# Aspect-ratio trapping: limits and scaling

**The premises.** A trench has a flat floor at $z=0$, vertical sidewalls at $x=0$ and $x=W$, and unlimited length along $y$. The crystal fills it to the wall height $h$. A threading dislocation, or thread, is a straight line that starts on the floor and does not move, bend or react with others. It is *trapped* if it meets a wall at a height $z\le h$, where it is taken to end.

Its inclination to the substrate plane is $\theta$, with $0<\theta<\pi/2$. Its projection on that plane makes the azimuth $\psi$ with the width direction $x$. Origins are spread uniformly over the floor, independently of direction. Angles in formulas are in radians.

**Where the cosine comes from.** The unit tangent is $(\cos\theta\cos\psi,\ \cos\theta\sin\psi,\ \sin\theta)$, so a thread starting at $x_0$ follows

$$x(z)=x_0+z\cot\theta\cos\psi .$$

It crosses the trench at the rate $k=\cot\theta\,|\cos\psi|$ per unit height. Let $d$ be the distance from its origin to the wall toward which it leans. For $k>0$ it meets that wall at $z=d/k$. Since $d\le W$, every thread of this direction is trapped if

$$h\ge h_c=\frac{W}{k}=\frac{W\tan\theta}{|\cos\psi|}. \tag{1}$$

The condition is also necessary, because for $h<h_c$ the threads with $hk<d\le W$ escape. If $\cos\psi=0$, the thread runs parallel to the walls and no finite height traps it.

**Four variables reduce to one.** The trapped fraction $f$ is dimensionless, so the two lengths enter through the aspect ratio $A=h/W$. Dimensional analysis leaves a function of $A$, $\theta$ and $\psi$, and the geometry merges these three. The trapped threads are those with $d\le hk$, and $d$ is uniform between $0$ and $W$. Hence

$$f=\min(1,u),\qquad u=\frac{h}{h_c}=\frac{h\,|\cos\psi|}{W\tan\theta}. \tag{2}$$

Scaling both lengths by the same factor leaves $f$ unchanged, and no material constant appears.

**Shallow and deep trenches.** For $u<1$ the fraction is proportional to $h$ and to $1/W$, with no higher-order term. For $u>1$ it equals 1. The crossover at $u=1$ is a kink. The share of threads that reaches a height $z<h_c$ within the trench is $1-z/h_c$. The fractional loss per unit height among these survivors is therefore $1/(h_c-z)$, which grows with height because they all approach a wall at the same rate.

**The four angular limits.** By mirror symmetry take $0\le\psi\le\pi/2$ from here on. Write $\delta=\pi/2-\theta$ and $\epsilon=\pi/2-\psi$. Expanding the tangent and cosine in (1), with the other angle fixed, gives:

| Regime | Height for complete trapping |
|---|---|
| Flat thread, $\theta\to0$ | $h_c=(W/\cos\psi)\,(\theta+\theta^3/3+\dots)$ |
| Steep thread, $\delta\to0$ | $h_c=(W/\cos\psi)\,(1/\delta-\delta/3+\dots)$ |
| Across the trench, $\psi\to0$ | $h_c=W\tan\theta\,(1+\psi^2/2+\dots)$ |
| Along the trench, $\epsilon\to0$ | $h_c=W\tan\theta\,(1/\epsilon+\epsilon/6+\dots)$ |

A misalignment from the width direction raises $h_c$ in second order. Near the vertical or near the trench axis, $h_c$ diverges and $f$ vanishes linearly in $\delta$ or $\epsilon$.

**The angular crossovers.** Setting $u=1$ shows that trapping is complete for

$$\theta\le\theta_c=\arctan(A\cos\psi),$$

or equivalently for $\psi\le\psi_c=\arccos(\tan\theta/A)$. The second form requires $\tan\theta\le A$. A steeper thread is not trapped completely at any azimuth.

**Numbers for a shallow Ge trench.** Take $W$ = 400 nm and $h$ = 300 nm, so that $A$ = 0.750. Then $\theta_c$ is 36.9° at $\psi=0$ and 27.9° at $\psi=\pi/4$.

Model the Ge as a cubic crystal with an assumed (001) floor, the width along $[110]$ and the trench axis along $[1\bar10]$. A direction $[pqr]$ with $r>0$ has

$$\tan\theta=\frac{r}{\sqrt{p^2+q^2}},\qquad \cos\psi=\frac{|p+q|}{\sqrt{2(p^2+q^2)}},\qquad k=\frac{|p+q|}{\sqrt2\,r}.$$

The thread directions below are assumed too, so the fractions belong to the model.

| Direction | $\theta$ | $\psi$ | $h_c$ (nm) | $f$ |
|---|---|---|---|---|
| $[101]$ | 45.0° | 45.0° | 566 | 0.530 |
| $[112]$ | 54.7° | 0° | 566 | 0.530 |
| $[1\bar12]$ | 54.7° | 90.0° | infinite | 0 |
| $[211]$ | 24.1° | 18.4° | 189 | 1 |

The trench is too shallow for the $[101]$ family, of which a fraction 0.470 escapes. Complete trapping of this family requires raising the walls to 566 nm or narrowing the trench to 212 nm.

**Why two rows agree.** Both $[101]$ and $[112]$ lie in the plane $(11\bar1)$, which contains the trench axis and is tilted from the floor by $\alpha$, with $\tan\alpha=\sqrt2$. Every point of such a plane through the origin of a thread obeys $|x-x_0|=z\cot\alpha$. Any rising line in it therefore has $k=\cot\alpha$ and $h_c=\sqrt2\,W$. The argument uses the plane alone, so it also covers a thread that curves within that plane.

**A uniform spread over all azimuths removes the finite threshold.** Let $\psi$ be uniformly distributed at fixed $\theta$, and put $a=A\cot\theta$. The mean trapped fraction is

$$\bar f=\frac2\pi\int_0^{\pi/2}\min(1,a\cos\psi)\,d\psi .$$

For $a\le1$ no azimuth saturates, and $\bar f=2a/\pi$. For $a>1$, splitting the integral at $\psi_c=\arccos(1/a)$ gives

$$\bar f=\frac2\pi\left[\arccos\frac1a+a-\sqrt{a^2-1}\right]. \tag{3}$$

Just above the crossover $a=1$, set $s=\sqrt{a^2-1}$. Then $\arccos(1/a)=\arctan s=s-s^3/3+\dots$, and

$$\bar f=\frac{2a}{\pi}-\frac{2}{3\pi}(a^2-1)^{3/2}+\dots$$

The slope is continuous at $a=1$, so averaging has rounded the kink.

For large $a$, use $\arccos(1/a)=\pi/2-1/a-1/(6a^3)-\dots$ and $a-\sqrt{a^2-1}=1/(2a)+1/(8a^3)+\dots$ in (3). The escaping fraction is

$$1-\bar f=\frac{1}{\pi a}+\frac{1}{12\pi a^3}+\dots \tag{4}$$

This tail comes from threads directed nearly along the trench. To leading order those with $\epsilon<1/a$ make up a share $2/(\pi a)$, and half of them escape.

With an assumed $\theta=\pi/4$, the trench above has $a$ = 0.750 and $\bar f$ = 0.477. Reducing the escaping fraction to 0.01 requires, by (3), $a$ = 31.8, or a depth of 12.7 µm at the same width.

The trapped fraction is plotted against $a=A\cot\theta$ for the single azimuths $\psi=0$ and $\psi=\pi/4$ and for the uniform spread, with the Ge trench marked at $a$ = 0.750. Each single azimuth rises linearly and reaches complete trapping at a kink, at $a=1$ and $a=\sqrt2$ respectively. The mean $\bar f$ leaves its straight line smoothly at $a=1$ and approaches 1 only through the slow tail (4), so no finite depth traps every thread.

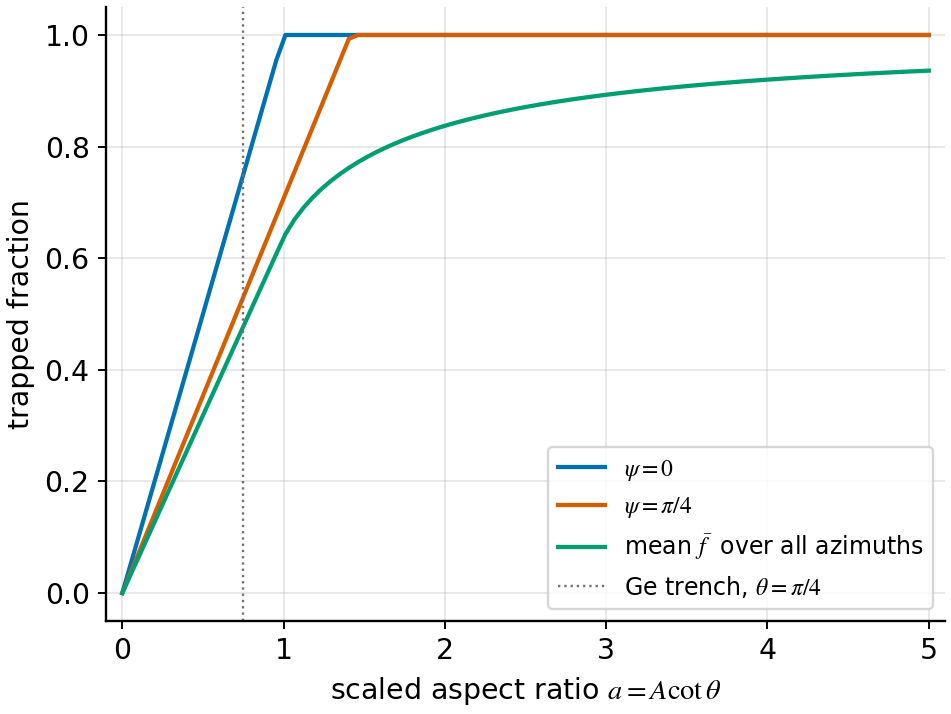

**When a trench counts as long.** Add vertical end walls a distance $L$ apart, which also trap. Motion along $y$ gives a second parameter, $v=h\cot\theta\sin\psi/L$. A thread escapes if it misses both pairs of walls, and the two coordinates of its origin are independent. For $u,v\le1$,

$$f=1-(1-u)(1-v)=u+v(1-u).$$

The correction to (2) is of order $1/L$. Trapping becomes complete when either $u$ or $v$ reaches 1, so the end walls set the required height when $L<W\tan\psi$. For an assumed $L$ = 2000 nm, the $[101]$ fraction rises to 0.580, and the $[1\bar12]$ fraction rises from zero to 0.106.

**When a wall counts as vertical.** Return to unlimited length, keep the floor width $W$, and let each wall lean outward by an angle $\phi$ from the vertical. The gap between thread and wall now closes at the rate $k-\tan\phi$. For $k>\tan\phi$,

$$h_c=\frac{W}{k-\tan\phi},\qquad f=\min\bigl(1,\ A(k-\tan\phi)\bigr).$$

For $u<1$ and small $\phi$ this gives $f=u-A\phi+\dots$, so the relative loss is $\phi/k$ to first order. Trapping ceases at $\tan\phi=k$, which for the $[101]$ family is $\phi$ = 35.3°. An assumed lean of 5° lowers its trapped fraction from 0.530 to 0.465.